Dear colleague,

A projection lens with a residual Petzval sum forms its image on a bowl, while the wafer is flat. The radius of the bowl and the focus error you can accept together fix the largest field. Here is the derivation, from refraction at one spherical surface to the field height.

1. Premises and conventions

The lens is a centred system of spherical surfaces between homogeneous, isotropic media, used at one wavelength. Light travels from left to right. Axial distances are positive to the right, heights are positive upwards, and a surface radius r is positive when its centre lies to the right of its vertex. Unprimed quantities belong to the space before a surface, primed ones to the space after it. The symbol Δ[x] means x′ − x.

The mask is flat and perpendicular to the axis. Mask and wafer are both in air, with index 1. "Focus" means the focus of a narrow pencil around the chief ray, the ray through the centre of the stop. Every calculation is carried through second order in field height. At each surface the paraxial object and image distances l and l′ are finite and nonzero.

Astigmatism is corrected for the complete lens: at the final image the tangential and sagittal foci coincide through second order. They may differ between the surfaces inside the lens.

2. The two foci at one surface

Put a local origin where the chief ray meets the surface. Let p run along the surface tangent in the meridional plane, q perpendicular to that plane, and the third coordinate along the normal, pointing right. Through second order, a neighbouring surface point is

X = (p, q, (p² + q²)/(2r)).

The chief ray makes angles I and I′ with the normal, so its directions before and after refraction are

e = (sin I, 0, cos I), e′ = (sin I′, 0, cos I′).

For an object focus at signed distance s along the ray, the signed path from the focus to X is

V = −s + e·X − [X·X − (e·X)²]/(2s).

For s < 0 this is the expansion of the distance |X − s e|. For s > 0, a virtual object, it is the expansion of minus that distance. In the same way, the path from X to an image focus at s′ is

V′ = s′ − e′·X + [X·X − (e′·X)²]/(2s′).

A focus requires n V + n′ V′ to be constant across the narrow pencil through second order. The linear term gives Snell's law, n sin I = n′ sin I′.

The system has mirror symmetry about the meridional plane, so the quadratic terms contain no product pq. The q² and p² terms can therefore be treated separately, with sagittal distances s, s′ and tangential distances t, t′. Setting their coefficients to zero gives Coddington's equations:

n′/s′ − n/s = (n′ cos I′ − n cos I)/r

n′ cos²I′/t′ − n cos²I/t = (n′ cos I′ − n cos I)/r.

3. Expansion in field height

Let y be the height at which the chief ray meets the surface, u its slope, and i its paraxial angle of incidence. The normal at height y has slope −y/r, hence

i = u + y/r.

Let η be the height of the chief ray in the paraxial object plane, so that η = y + l u. The quantities y, u, i and η are of first order in the field.

Let z_s and z_t be the axial displacements of the sagittal and tangential foci from the paraxial plane. They are of second order. The point of incidence lies at axial position y²/(2r), and dividing an axial distance by cos u converts it to a distance along the ray. Therefore

s = l + z_s + w, t = l + z_t + w,

with w = −y²/(2r) + l u²/2.

The same expressions with primes hold after refraction; y and r are common to both sides. Now insert these distances, together with cos I = 1 − i²/2 and cos²I = 1 − i², into Coddington's equations.

At zeroth order both equations give

Δ[n/l] = Δ[n]/r.

At second order the sagittal equation gives

Δ[n(z_s + w)/l²] = Δ[n i²]/(2r),

and the tangential equation gives

Δ[n(z_t + w)/l²] + Δ[n i²/l] = Δ[n i²]/(2r).

Define the combination

z_p = (3 z_s − z_t)/2.

Take 3/2 of the sagittal equation minus 1/2 of the tangential one, multiply by 2, and insert w. The result is

Δ[2n z_p/l²] = Δ[G],

G = n[i²/r + i²/l + y²/(r l²) − u²/l].

4. Why the stop position drops out

Two quantities are unchanged by refraction at the surface. Paraxial Snell's law gives the first, and the zeroth-order equation gives the second:

A = n i,

J = n(1/l − 1/r).

A third follows from them. Since η/l = y/l + u and u = i − y/r,

H = nη/l = A + yJ.

Thus H is unchanged as well.

Substitute u = i − y/r into G. The two terms i²/l cancel, leaving

G = n[i²/r + 2iy/(rl) − y²/(r²l) + y²/(rl²)].

Expanding H² = n²(i + y/l − y/r)² and dividing by nr gives

H²/(nr) = n[i²/r + y²/(rl²) + y²/r³ + 2iy/(rl) − 2iy/r² − 2y²/(r²l)].

The difference of these two expressions is

G − H²/(nr) = n[2iy/r² + y²/(r²l) − y²/r³] = 2Ay/r² + y²J/r².

Every quantity on the right is the same before and after refraction. Hence

Δ[G] = (H²/r) Δ[1/n].

Now define a curvature c by z_p = cη²/2. Positive c means that the surface bends to the right away from the axis. Because η = Hl/n,

2n z_p/l² = nη²c/l² = H²c/n.

For an off-axis point η, and therefore H, is nonzero. Dividing by H² gives the law for one surface:

c′/n′ − c/n = (1/r)(1/n′ − 1/n) = −(n′ − n)/(n n′ r).

The chief-ray height and slope have disappeared, and with them the position of the stop.

5. From surfaces to thin elements

The image formed by one surface is the object for the next. Its height η, its displacements z_s and z_t, and the index of the medium are the same in both roles. The value of c/n therefore passes unchanged across each gap, and the contributions of the surfaces add.

Consider a thin element of index n in air, with radii r₁ and r₂. Adding the zeroth-order equations of its two surfaces gives its power

φ = (n − 1)(1/r₁ − 1/r₂).

Adding the curvature laws of the same two surfaces changes c by

−(n − 1)/(n r₁) − (1 − n)/(n r₂) = −φ/n.

The flat mask starts with z_s = z_t = 0, hence c = 0. After all elements the image in air has

c = −P, P = Σ φ_i/n_i.

Here φ_i and n_i are the power and index of element i at the exposure wavelength. At the final image, corrected astigmatism means z_s = z_t. The definition of z_p then makes both equal to z_p, so the common image surface is

z(η) = −Pη²/2.

From here on η is the height at the wafer. For P ≠ 0 the radius of curvature at the axis has magnitude R, with

1/R = |P| = |Σ φ_i/n_i|.

For P > 0 the edge of the image lies closer to the lens than its centre does.

6. Placing the flat wafer

Let the exposure field be a disc of radius h centred on the axis. From centre to edge the image surface departs from a plane by the sag

S = h²/(2R).

Place the wafer plane halfway between the axial positions of centre and edge, at z = −Ph²/4. The axial focus error, wafer position minus image position, is

ε(η) = −Ph²/4 + Pη²/2 = (P/2)(η² − h²/2).

It varies monotonically with η², from −Ph²/4 at the centre to +Ph²/4 at the edge. Its largest magnitude is therefore S/2 = h²/(4R), and it vanishes on the ring η = h/√2.

No other plane perpendicular to the axis gives a smaller largest error. Moving the wafer adds the same constant to the errors at centre and edge, so their difference stays S in magnitude. At least one of them must then have magnitude S/2 or more.

If the permitted focus error is ±d, the condition for the whole disc is

h²/(4R) ≤ d.

The largest field height is therefore

h = 2 √(dR).

If the wafer were placed at the axial focus instead, the full sag would have to satisfy h²/(2R) ≤ d. The field height would then be √(2dR), smaller by the factor √2. Balancing the error between centre and edge thus doubles the usable field area.

7. What the result asks of the lens design

Solved for the Petzval sum, the condition reads

|Σ φ_i/n_i| ≤ 4d/h².

At fixed d, doubling the field height requires a Petzval sum four times smaller. Refocusing cannot replace this reduction, because the mid-sag position is already the best one.

A small Petzval sum is compatible with positive total power. Take two thin elements of equal index, with powers φ and −φ and separation a > 0. Their Petzval sum is φ/n − φ/n = 0. A paraxial ray that enters parallel to the axis at height y₁ reaches the second element at height y₁(1 − aφ). The two elements change its slope by

−y₁φ + y₁(1 − aφ)φ = −y₁aφ².

The total power is therefore aφ², which is positive. The separation supplies power because the ray meets the two elements at different heights, whereas the Petzval sum contains no ray heights.

8. An i-line glass lens

Take a lens corrected for astigmatism at the i-line, with image-surface radius R = 2 m and permitted focus error d = ±300 nm. The magnitude of its Petzval sum is

1/R = 0.500 m⁻¹.

The field height is

h = 2 √(dR) = 1.55 mm,

which corresponds to a circular field of diameter 3.10 mm. Across this field the image surface has a sag of 600 nm. With the wafer at mid-sag, centre and edge are out of focus by 300 nm in opposite directions, and the ring at height 1.10 mm is in focus.

The focus error ε is plotted against the field height η for P > 0, with R = 2 m and d = 300 nm held fixed, for the wafer at mid-sag and at the axial focus. At mid-sag the error runs from −d at the centre to +d at η = h, whereas at the axial focus it starts from zero and reaches +d already at η = 1.10 mm.

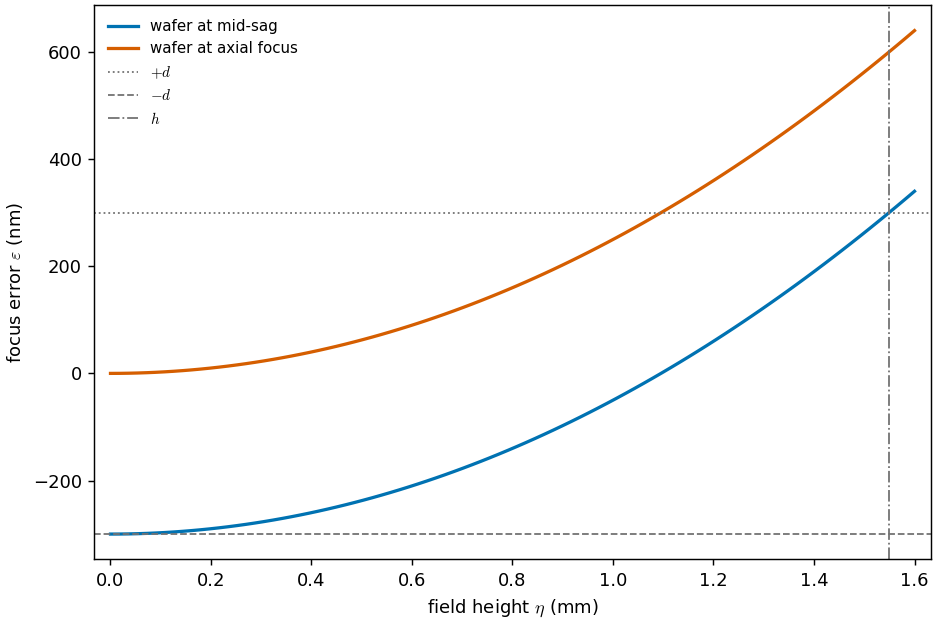

